# Stage number of a Dickson pump: limits and scaling

## Premises

A Dickson pump raises a supply $V_{DD}$ to $V_{out}>V_{DD}$ through a chain of $N+1$ switches. Each of the $N$ inner nodes carries the top plate of a capacitor $C$. The bottom plates are clocked between $0$ and $V_{DD}$ at frequency $f$, neighbours in antiphase. A capacitor receives charge while its clock is low and passes it on while its clock is high. We assume:

- The switches have no threshold drop, leakage or drive energy, and each charge transfer is complete.
- The pump is in periodic steady state with load current $I$. A reservoir, not counted in the area, holds $V_{out}$ constant.
- Each capacitor is linear and has a parasitic capacitance $pC$ from its **bottom plate** to ground, with fixed $p>0$. The top plates have none.
- The clock drivers connect to the supply or to ground and recover no charge.
- Area is proportional to $C_{tot}=NC$.

At fixed voltages, load and clock, each $N$ requires its own $C$. We seek the $N$ of least area and the $N$ of least input power $P$.

## 1. Dimensional analysis

> **Predict:** can the best stage number depend on the clock frequency?

The inputs $V_{DD}$, $V_{out}$, $I$ and $f$ contain three independent units: volt, ampere and second. They therefore form one independent dimensionless group,

$$v=\frac{V_{out}}{V_{DD}}-1 .$$

With the capacitance scale $C_0=I/(fV_{DD})$ and the power scale $IV_{DD}$,

$$C_{tot}=C_0\,a(N,v,p),\qquad P=IV_{DD}\,w(N,v,p),$$

where $a$ and $w$ are dimensionless. Neither optimum can depend on $f$ or $I$. Doubling the load doubles capacitance and power. Doubling the clock frequency halves the capacitance and leaves the power unchanged.

## 2. Charge balance

In steady state each switch passes $q=I/f$ per cycle. Let $U_k$ be the top-plate voltage of capacitor $k$ at the end of its low phase, so that $U_1=V_{DD}$.

> **Predict:** how much voltage does one stage add?

The clock lifts the node by $V_{DD}$, and giving up $q$ lowers it by $q/C$. It then equals the next node:

$$U_{k+1}=U_k+V_{DD}-q/C,\qquad U_{N+1}=V_{out}.$$

Summing the $N$ steps gives $v=N(1-C_0/C)$, so

$$a=\frac{N^2}{N-v},\qquad N>v .$$

Per cycle the supply delivers $q$ through the first switch, $q$ through each driver while its capacitor discharges, and $pCV_{DD}$ to each parasitic. Hence

$$w=N+1+pa .$$

The load receives $1+v$ in these units, leaving a loss $(N-v)+pa$.

The term $N-v$ is the charge-sharing loss. Equalising two voltages by moving $q$ through a series capacitance $C_s$ dissipates $q^2/(2C_s)$. The $N-1$ inner switches have $C_s=C/2$ and the two end switches have $C_s=C$. Together they dissipate the power $fNq^2/C=IV_{DD}(N-v)$.

## 3. The two optima

Treat $N$ as continuous and write $N=v(1+x)$, where $x>0$ is the fractional excess of stages. Writing the loss as $v\ell$, so that $w=1+v+v\ell$, we obtain

$$a=v\left(2+x+\frac1x\right),\qquad \ell=2p+(1+p)x+\frac px .$$

> **Predict:** does least power need more stages than least area, or fewer?

Define $s=\sqrt{p/(1+p)}$ and complete the squares:

$$a=4v+v\,\frac{(x-1)^2}{x},\qquad \ell=\ell_{min}+(1+p)\frac{(x-s)^2}{x},$$

$$\ell_{min}=2p+2\sqrt{p(1+p)}=\frac{2s}{1-s}.$$

The minima lie at $x=1$ and $x=s$:

$$\boxed{N_A=2v,\qquad N_P=v\left(1+\sqrt{\frac{p}{1+p}}\right)}$$

Since $s<1$, least power needs fewer stages. Between $N_P$ and $N_A$, adding stages reduces the area and raises the power.

Choosing $N_P$ multiplies the least area by a factor $R_A$. Choosing $N_A$, where $\ell=1+4p$, multiplies the least loss by a factor $R_L$:

$$R_A=\frac{(1+s)^2}{4s},\qquad R_L=\frac{1+4p}{\ell_{min}} .$$

## 4. Small and large parasitics

> **Predict:** in which limit of $p$ do the two designs merge?

Apply the binomial series to $s=\sqrt p\,(1+p)^{-1/2}$ for small $p$ and to $s=(1+1/p)^{-1/2}$ for large $p$. Treating $\sqrt{p(1+p)}$ likewise and substituting gives the leading terms with their corrections:

| Quantity | $p\ll1$ | $p\gg1$ |
|---|---|---|
| $s$ | $\sqrt p-\frac12p^{3/2}$ | $1-\frac{1}{2p}$ |
| $\ell_{min}$ | $2\sqrt p+2p$ | $4p+1-\frac{1}{4p}$ |
| $R_A$ | $\frac{1}{4\sqrt p}+\frac12$ | $1+\frac{1}{16p^2}$ |
| $R_L$ | $\frac{1}{2\sqrt p}-\frac12$ | $1+\frac{1}{16p^2}$ |

For small $p$, the sharing loss $x$ balances the leading parasitic loss $p/x$, which produces the square root. Both penalties then diverge as $p^{-1/2}$. For large $p$, the loss is dominated by $pa$, which is proportional to area, and the designs merge.

Define a crossover as the point where the two leading terms are equal. For $s$, the condition $\sqrt p=1$ gives $p=1$. For the loss, $2\sqrt p=4p$ gives $p=1/4$. At $p=1/4$ the least-area design also has equal sharing and parasitic losses.

## 5. Whole stages

> **Predict:** is the best integer necessarily the one nearest the continuous optimum?

Write $a=N+v+v^2/(N-v)$ and $D=(N-v)(N+1-v)$. Adding one stage changes area and power by

$$\Delta a=1-\frac{v^2}{D},\qquad \Delta w=(1+p)\left(1-\frac{s^2v^2}{D}\right).$$

Put $\sigma=1$ for area and $\sigma=s$ for power. Because $D$ increases with $N$ for $N>v$, the best integer is the first with $D\ge\sigma^2v^2$; equality means a tie with the next. Solving the quadratic and rounding up,

$$N^*=\lceil y\rceil,\qquad y=v-\tfrac12+\sqrt{\tfrac14+\sigma^2v^2}.$$

For $\sigma v\gg1$,

$$y\simeq v(1+\sigma)-\frac12+\frac{1}{8\sigma v},$$

which is rounding to the nearest integer with a small upward bias. For $\sigma v\ll1$, $y\simeq v+\sigma^2v^2$, and the nearest integer can violate $N>v$.

The two terms under the root are equal at $\sigma v=1/2$. For power, with $v>1/2$, this crossover is $p_\times=1/(4v^2-1)$. As $p\to0$ at fixed $v$, the best integer becomes $\lfloor v\rfloor+1$. The loss then tends to the positive value $N^*-v$, with correction $pN^{*2}/(N^*-v)$. The square-root law for the loss thus carries over to whole stages in the window $p_\times\ll p\ll1$.

## 6. Large and small voltage gain

The efficiency is

$$\eta=\frac{IV_{out}}{P}=\frac{1+v}{1+(1+\ell)v}.$$

> **Predict:** does $\eta$ vanish as $v\to\infty$? Does it reach 1 as $v\to0$?

At large $v$ and fixed $p$, rounding shifts $x$ by less than $1/v$. By the completed square, this changes $\ell$ at order $v^{-2}$. The best efficiency is therefore

$$\eta=\eta_\infty+\frac{\ell_{min}}{(1+\ell_{min})^2\,v}+O(v^{-2}),\qquad \eta_\infty=\frac{1}{1+\ell_{min}}=\frac{1-s}{1+s}.$$

It approaches a nonzero limit set by $p$.

At small $v$ the continuous optimum suggests $\eta\to1$, but it calls for less than one stage. Setting $y=1$ shows that a single stage is best up to

$$v_1=\frac{4}{3+\sqrt{1+8\sigma^2}},$$

which is $2/3$ for area. With $N=1$ we have $a=1/(1-v)$ and $w=2+p/(1-v)$, so

$$a=1+v+O(v^2),\qquad \eta=\frac{1}{2+p}\left(1+\frac{2v}{2+p}\right)+O(v^2).$$

The capacitance tends to $C_0$ and the efficiency to $1/(2+p)$.

## 7. Numbers for metal finger capacitors

Model the finger capacitors by an assumed ratio $p=$ 0.2 and an assumed capacitance density of 2 fF/µm². The following results belong to this model.

We find $s=$ 0.408, against 0.402 from the two-term small-$p$ series. The loss factor is $\ell_{min}=$ 1.38, against 0.894 from the leading small-$p$ term and 1.29 with its correction. The penalties are $R_A=$ 1.21 and $R_L=$ 1.30. The high-gain efficiency limit is 42.0 %, and one stage gives least power up to $v_1=$ 0.883.

Take a DRAM word-line supply with $V_{DD}=$ 1.1 V, $V_{out}=$ 3.3 V, $I=$ 1 mA and $f=$ 50 MHz. Then $v=$ 2 and $C_0=$ 18.2 pF, and $p$ lies above $p_\times=$ 0.0667.

> **Predict:** which stage numbers win?

The continuous optima are $N_A=$ 4 and $N_P=$ 2.82. The integer rule gives 4 stages for area and 3 for power.

| $N$ | $C_{tot}$ (pF) | Area (mm²) | $P$ (mW) | $\eta$ (%) |
|---|---|---|---|---|
| 3 | 164 | 0.0818 | 6.38 | 51.7 |
| 4 | 145 | 0.0727 | 7.26 | 45.5 |
| 5 | 152 | 0.0758 | 8.43 | 39.1 |

Five stages are worse than four in both area and power. Going from four stages to three saves 12.1 % of the input power and costs 12.5 % more area.

The stage number $N$ is varied continuously in the plot at fixed $v=$ 2 and $p=$ 0.2, with area and loss each divided by its own minimum. Between the loss minimum at $N_P=$ 2.82 and the area minimum at $N_A=$ 4, one quantity falls only as the other rises. Outside this interval both grow, steeply so as $N$ falls towards $v$.

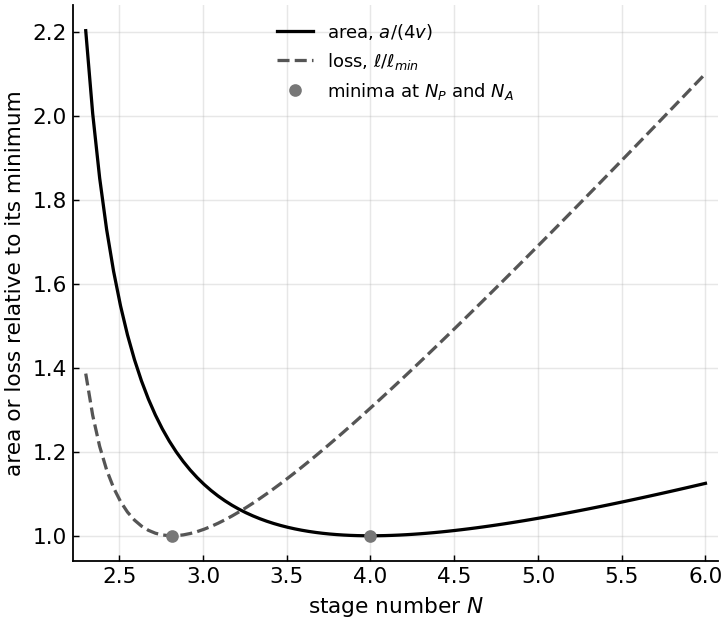

